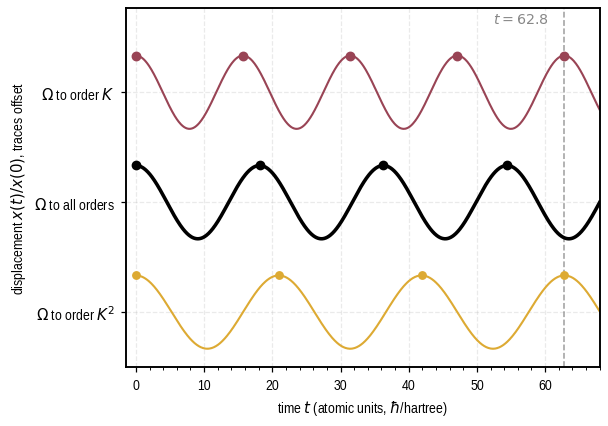

A model system has one electron and a single possible excitation, whose energy gap equals its Coulomb coupling $K$. In the random-phase approximation (RPA), its charge density oscillates like a harmonic oscillator of angular frequency $\Omega$. The black trace uses the full $\Omega$; the coloured traces use its expansion in powers of $K$, cut off after the order named at the left. Dots mark the crests.

The same oscillator supplies a ground-state energy. The RPA correlation energy is the zero-point energy $\tfrac12\hbar\Omega$ minus its expansion through first order in $K$. A common correction, bare second-order exchange, cancels the $K^2$ term of this energy exactly when there is only one electron.

**Using the crest times, what is the sum of RPA correlation energy and second-order exchange?**

**A.** About $-0.03$ hartree  
**B.** Zero  
**C.** About $+0.02$ hartree  
**D.** About $+0.05$ hartree

**Answer: C.**

RPA contributes half the black frequency minus half the red one. Exchange contributes half the red frequency minus half the yellow one. Red drops out of the sum:

$$E=\tfrac12\hbar\,(\Omega_{\text{black}}-\Omega_{\text{yellow}}).$$

The energy is therefore set by how fast the black and yellow oscillations drift out of step. In atomic units $\hbar=1$, so an angular frequency is already an energy in hartree.

Yellow completes three cycles at the dashed line, giving $6\pi/62.8=0.300$. For black, read the time of its last marked crest, which also closes three cycles, and divide $6\pi$ by it. Half the difference between the two frequencies is the answer. Its sign needs no arithmetic: black finishes its three cycles first, so the sum is positive.

**Why the others fail**

- **A** is the RPA energy alone, half of black minus red. It is negative because red runs faster than black. A single electron has no partner to correlate with, so all of this energy is spurious self-correlation.
- **B** is the exact correlation energy for one electron, but this sum would reach it only if the black and yellow traces coincided. Exchange matches RPA only at order $K^2$, whereas the black trace contains the full $\Omega$, which is higher than its second-order approximation.
- **D** is the exchange term alone. Red fits four cycles into the time yellow needs for three, so the frequencies are 0.400 and 0.300, and half their difference is 0.050 hartree. Omitting the factor $\tfrac12$ from the correct formula also lands close to this value.

Exchange thus removes nearly twice the self-correlation that RPA put in. The excess is this large because the coupling is as big as the gap; for a coupling much smaller than the gap, the yellow and black crests would stay together for many cycles, and the correction would nearly balance.